The Anderson negative-U centre: how pair binding, Fermi level and spin weight respond

On the model. A model semiconductor contains N identical deep centres per unit volume. Each centre has one orbital, holding n = 0, 1 or 2 electrons, and one local displacement x of the surrounding atoms. The three charge states are D⁺, D⁰ and D⁻, in that order. D⁰ has spin ½, and the other two have no spin. With electron energies measured from the valence-band edge, and x from the equilibrium position of the empty centre, the energy of a centre is

H(n, x) = εn + U n(n − 1)/2 − g x n + K x²/2.  (1)

Here ε is the orbital energy, U > 0 the Hubbard repulsion, g the force that each electron exerts on x, and K the stiffness. These four do not depend on n, x or the temperature T. The centres do not interact with one another, but they exchange electrons and reach equilibrium at a common chemical potential μ, the Fermi level. Shallow dopants are fully ionised, and carriers in the bands are left out of the charge balance. Boltzmann's constant is k.

On the question. The assumed parameters are ε = 1.3 eV, U = 0.5 eV, g = 2 eV/Å, K = 5 eV/Å² and N = 1.0 × 10¹⁸ cm⁻³, so every number below belongs to the model. The reference state has T = 300 K and no shallow dopants. One parameter or condition at a time is changed from this state. In which direction, and by how much, do the binding of a pair, the Fermi level and the fraction of centres with a spin respond?

On where the attraction comes from. Completing the square in (1) gives

H(n, x) = E(n) + K(x − xₙ)²/2, with xₙ = gn/K,

E(n) = εn + U n(n − 1)/2 − S n²/2, with S = g²/K.  (2)

The relaxation energy grows as n². Two electrons on separate centres gain S/2 each, whereas two on the same centre gain 2S, because each also profits from the displacement caused by the other. Bringing them together thus gains S and costs U. The energy of the reaction 2D⁰ → D⁺ + D⁻ is

Ueff = E(2) + E(0) − 2E(1) = U − g²/K.  (3)

The orbital energy ε cancels because the reaction conserves the number of electrons. In the reference state S = 0.800 eV and Ueff = −0.300 eV. Define Δ = −Ueff/2, the binding energy per electron of the pair, here 0.150 eV.

On what "skipped" means. The first electron enters at the energy E(1) − E(0) and the second at E(2) − E(1). By (2) these two levels are

E(1) − E(0) = μ* − Ueff/2,  E(2) − E(1) = μ* + Ueff/2,

μ* = [E(2) − E(0)]/2 = ε + U/2 − S.  (4)

At T = 0 a centre takes the state of lowest E(n) − μn. D⁰ is that state when μ lies above the first level and below the second. For Ueff < 0 no such μ exists: the first level, here 0.900 eV, lies above the second, 0.600 eV. As μ rises, the centre goes directly from D⁺ to D⁻. It does so where E(0) = E(2) − 2μ, which is at μ = μ* = 0.750 eV.

On the missing vibrations. By (2), the three potential wells are one parabola, shifted sideways and in energy. The vibrational partition function, classical or quantum, is therefore the same for all n and cancels from every probability. Put z = exp[(μ − μ*)/kT] and w = exp(Ueff/2kT) = exp(−Δ/kT). By (4), the statistical weights of D⁺, D⁰ and D⁻ are 1, 2wz and z², where the factor of two counts the spin directions. The probabilities are

P₀ = 1/Ξ,  P₁ = 2wz/Ξ,  P₂ = z²/Ξ,  with Ξ = 1 + 2wz + z².  (5)

P₁ is the spin weight, and NP₁ is the density of spins.

On the halved binding energy in exp(−|Ueff|/2kT). Eliminating z from (5) gives a law of mass action,

P₁² = 4w² P₀P₂.  (6)

The Boltzmann factor for breaking a pair is w² = exp(−|Ueff|/kT) when Ueff < 0. But one broken pair yields two spins, which are placed independently among the centres. That is why P₁ appears squared in (6), and why each spin carries half of the binding energy in its exponent.

On what fixes μ. A centre has charge 1 − n in units of the elementary charge. With donor and acceptor densities Nd and Na, neutrality requires δ = P₂ − P₀ = (Nd − Na)/N, and we take |δ| < 1. Inserting (5) gives (1 − δ)z² − 2δwz − (1 + δ) = 0. The positive root and the resulting spin weight are

z = (δw + R)/(1 − δ),  P₁ = w(1 − δ²)/(R + w),

with R = √(1 − δ² + w²δ²).  (7)

These hold for either sign of Ueff. Without dopants δ = 0, so z = 1 and

μ = μ*,  P₁ = w/(1 + w) = 1/[1 + exp(Δ/kT)].  (8)

For Δ ≫ kT this tends to exp(−|Ueff|/2kT). The reference state has Δ/kT = 5.80 and P₁ = 0.00301, a spin density of 3.01 × 10¹⁵ cm⁻³. The centres hold one electron each on average, yet fewer than one in a hundred hold a single electron.

Change 1. The stiffness is raised to K′ = 5.5 eV/Å².

Reasoning. A stiffer lattice yields less to the same force, so S falls. By (3) and (4), Ueff and μ* both rise by the amount that S loses. The pair is bound more weakly and spins become more numerous. Since S is proportional to 1/K, an increase of 10% in K raises Ueff, to first order, by S(K′ − K)/K = 80 meV. Dividing this by 2kT and exponentiating predicts a factor of 4.7 in P₁.

Calculation. Equation (3) gives Ueff = −0.227 eV, a rise of 72.7 meV, and the Fermi level rises by the same amount. Equation (8) gives P₁ = 0.0122, which is 4.04 times the reference value. The estimate is too high because 1/K falls less than its tangent does and because the denominator 1 + w grows. Differentiating (8) gives the sensitivity

d ln P₁/d ln K = (1 − P₁) S/2kT = 15.4.

It is set by the whole relaxation energy S, because U takes no part in the change. The binding vanishes at K = g²/U = 8 eV/Å², where w = 1 and the four states of the centre are equally probable. Since g and K enter E(n) through g²/K, lowering g by 4.65% at the original stiffness has the same effect on Ueff, μ and P₁ as the step to K′.

Change 2. The temperature is raised to T′ = 400 K.

Reasoning. Ueff contains no temperature and stays as it is. Neutrality still requires equal numbers of D⁺ and D⁻, so μ stays at μ*. More pairs are broken, and P₁ should grow by about exp[(Δ/k)(1/T − 1/T′)] = 4.27. Each spin is harder to align at the higher temperature, by the factor T/T′ = 0.75. The gain in number outweighs this loss, so the spin susceptibility should rise.

Calculation. Let a field B couple to the spin alone, with the assumed spin g-factor 2, and put b = μB B/kT, where μB is the Bohr magneton. The two states of D⁰ then have weights wz exp(b) and wz exp(−b), and the mean moment per centre is μB P₁ tanh b. Define χ as the vacuum permeability μ₀ times the derivative of the magnetisation with respect to B at B = 0. Then

χ = μ₀ N μB² P₁/kT.  (9)

At T′, equation (8) gives P₁ = 0.0127, larger by a factor of 4.22, and χ grows by a factor of 3.17. From (8) and (9),

d ln χ/d ln T = (1 − P₁)Δ/kT − 1,

which is 4.78 in the reference state. The term −1 is Curie's law for a fixed number of spins, and the positive term is the breaking of pairs.

Change 3. Acceptors are added, Na = 4.0 × 10¹⁷ cm⁻³.

Reasoning. The acceptors take electrons from the centres, so δ = −0.40 and μ must fall. The electrons leave in pairs, each pair turning one D⁻ into one D⁺. The energy per electron for this conversion is μ*, however many centres have been converted already. What moves μ is the entropy of mixing D⁺ with D⁻, so the shift is of order kT. This is the meaning of pinning. For w → 0, P₂ = (1 + δ)/2 and P₀ = (1 − δ)/2, and z² = P₂/P₀ gives

μ − μ* = (kT/2) ln[(1 + δ)/(1 − δ)] = −11.0 meV.

By (6), P₁ follows the geometric mean of P₀ and P₂. At a fixed sum this mean is largest when the two are equal. The spin weight should therefore fall, by the factor √(1 − δ²) = 0.917, and an equal density of donors should lower it just as much.

Calculation. Equation (7) gives μ − μ* = −11.0 meV and P₁ = 0.00276, which is 0.916 times the reference value. The expression for P₁ is even in δ, as predicted.

To isolate the part played by the sign of Ueff, take a centre with the same μ* and with Ueff = +0.300 eV. Undoped, it is mostly D⁰, and the acceptors remove single electrons. For w → ∞ one has P₀ = |δ| and P₁ = 1 − |δ|, and P₁/P₀ = 2wz gives

μ − μ* = −Ueff/2 + kT ln[(1 − |δ|)/(2|δ|)].

The Fermi level now has to travel to the lower of the two levels in (4). Equation (7) gives a shift of −157 meV, which is 14.3 times that of the negative-U centre under the same doping.

Equation (7) extends this comparison to any doping, and the figure shows μ − μ* = kT ln z against δ at T = 300 K for Ueff = −0.300 eV and +0.300 eV, with the present value δ = −0.40 marked. The Fermi level of the negative-U centre stays within about kT of μ* over most of the range. That of the positive-U centre rises steeply through δ = 0, from near the lower level in (4) to near the upper one, which lie 150 meV below and above μ*.

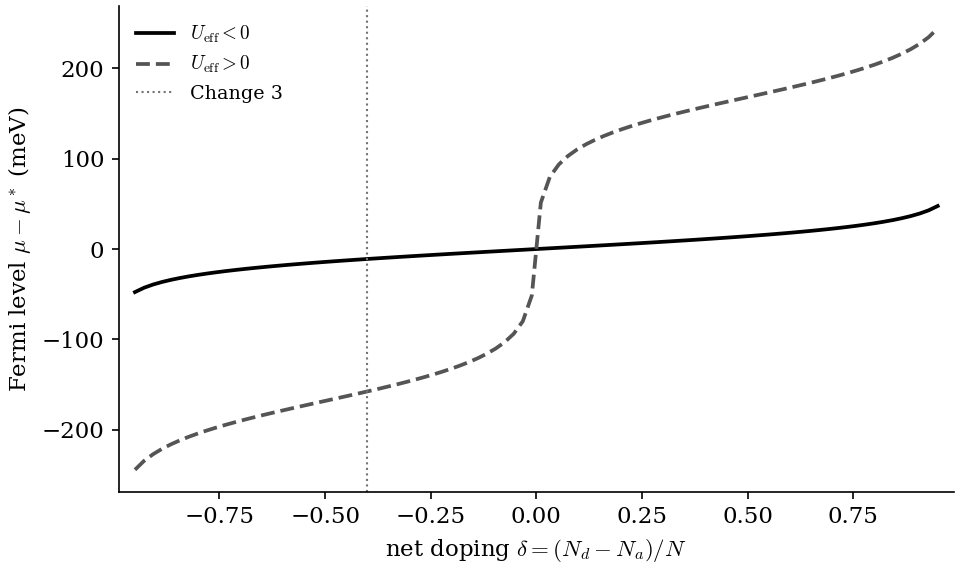

Change 4. A static force f = 0.1 eV/Å acts on the displacement.

Reasoning. Let a stress in the layer add −fx to (1), with f in the same direction as g. Each well moves by the same distance f/K. The force lowers the energy of a state in proportion to the displacement xₙ that it already had, and xₙ is linear in n. A term linear in n has no second difference, so Ueff should not change. It does act like a change of ε, so μ* should fall by f times the displacement per electron, g/K = 0.400 Å.

Calculation. The minimum now lies at x = (gn + f)/K, and the relaxed energy is

E(n) − gfn/K − ½ f²/K.

The last term is common to all states. The middle term leaves (3) as it was and lowers μ* by gf/K = 40 meV. Neutrality still requires z = 1, so the Fermi level falls by the same amount, and P₁ remains 0.00301. Within the harmonic model (1), a stress that acts as a force moves the pinning level without changing the binding, whereas a change of stiffness moves both.

Change 5. The Fermi level is imposed from outside.

Reasoning. Replace the neutrality condition by an electrode that supplies the compensating charge and holds η = μ − μ* at the centres at a chosen value. Take η = +40 meV, the offset that the force of Change 4 would produce if μ were held fixed. Most centres now become D⁻. A spin is made by passing one electron from a D⁻ to the electrode, at a cost of Δ + η. With the two spin directions, P₁ is about 2 exp[−(Δ + η)/kT], so it should fall to about 0.43 of its reference value.

Calculation. Dividing the weights in (5) by 2z gives

P₁ = w/[w + cosh(η/kT)],  δ = sinh(η/kT)/[w + cosh(η/kT)].  (10)

The result is δ = 0.912 and P₁ = 0.00123, which is 0.408 of the reference value. The same force thus leaves the spin density unchanged at fixed electron number and more than halves it at fixed μ.

Since the hyperbolic cosine is smallest at η = 0, the value (8) is the largest spin weight that any Fermi level can produce at given w. For w → 0, equation (5) gives P₂ = 1/[1 + exp(−2η/kT)]. This is a Fermi function with its argument doubled, because the centre fills with two electrons at once.

Change 6. A magnetic field B = 10 T is applied.

Reasoning. With the coupling of Change 2, the field lowers one state of D⁰ and raises the other, and leaves D⁺ and D⁻ alone. The lowered state gains more weight than the raised one loses, so P₁ rises. Reversing the field exchanges the two states, so the effect is even in B. The mean of exp(b) and exp(−b) is 1 + b²/2 to second order. With b = 0.0224, the relative rise should be about 2.51 × 10⁻⁴.

Calculation. The field replaces w by w cosh b in (5). The undoped system keeps z = 1, so μ does not move, and

P₁ = w cosh b/(1 + w cosh b).

The relative rise is 2.50 × 10⁻⁴. As T → 0 at fixed B, w cosh b approaches ½ exp[(μB B − Δ)/kT]. The spin weight then tends to 0 for μB B < Δ and to 1 for μB B > Δ. The model's pair-breaking field is therefore Δ/μB = 2590 T. At this field the Zeeman energy gained by two aligned spins equals |Ueff|.

Change 7. The displacement is not allowed to follow the charge.

Reasoning. Treat x as a classical coordinate, and move one electron from a relaxed D⁻ to a relaxed D⁺ while both displacements keep their values. Two D⁰ centres result, one at x₂ and one at x₀. Each is a distance g/K from its own minimum x₁ and stores the elastic energy K(g/K)²/2 = S/2. Breaking the pair suddenly should therefore cost more than breaking it in equilibrium, by S.

Calculation. From (1) and (2),

H(1, x₂) + H(1, x₀) − E(2) − E(0) = 2S − U = 1.10 eV.

This is 3.67 times the equilibrium binding energy |Ueff|. The excess is released when the two centres relax to x₁, and it does not appear in the thermal weights (5).

If instead all centres are clamped at one common x, the term −gxn is linear in n, and

H(2, x) + H(0, x) − 2H(1, x) = U.

The interaction is repulsive again. The relation P₁ = w/(1 + w) of (8) applies with w = exp(U/2kT), and the fraction of centres without a spin drops to 6.31 × 10⁻⁵. The attraction in (3) thus requires that centres of different charge can take different displacements.

Change 8. The vibrating mass is raised by isotope substitution.

Reasoning. Give the coordinate x an assumed mass M = 30 amu, treat it as a quantum oscillator of frequency ω = √(K/M), and raise the mass to 33 amu at fixed ε, U, g and K. The zero-point energy falls, but it falls equally in all three charge states and cancels from (3). Ueff, μ and P₁ should not change. The vibrational wave functions do become narrower, while the distance between the wells stays the same. Their overlap falls, and with it the amplitude for a pair to pass from one centre to another. The squared width is proportional to 1/√M, so the magnitude of the logarithm of a Gaussian overlap should grow by about half the relative change in mass, or 5.0%.

Calculation. By (2), the energy levels are E(n) + ħω(m + ½), with m = 0, 1, 2, … The quantum ħω falls from 26.4 meV to 25.2 meV, and the second difference in n remains U − g²/K.

The vibrational ground state of charge state n is proportional to exp[−(x − xₙ)²/2ℓ²], with ℓ² = ħ/Mω = ħω/K. Two such normalised functions, with centres a distance d apart, have the overlap exp(−d²/4ℓ²). For D⁺ and D⁻ the distance is d = x₂ − x₀, or twice g/K, and the overlap is exp(−S/ħω). When a pair moves between two centres, one goes from D⁻ to D⁺ and the other from D⁺ to D⁻. Take a transfer operator that acts on the electrons and not on the displacements. Its matrix element between vibrational ground states is then multiplied by two such overlaps,

Φ = exp(−2S/ħω).

The exponent 2S/ħω grows from 60.6 to 63.6, a rise of 4.88%. Φ falls from 4.7 × 10⁻²⁷ to 2.4 × 10⁻²⁸, that is, to 0.052 of its former value. The heavier mass leaves the binding of the pair unchanged and lowers this transfer amplitude by more than a factor of ten.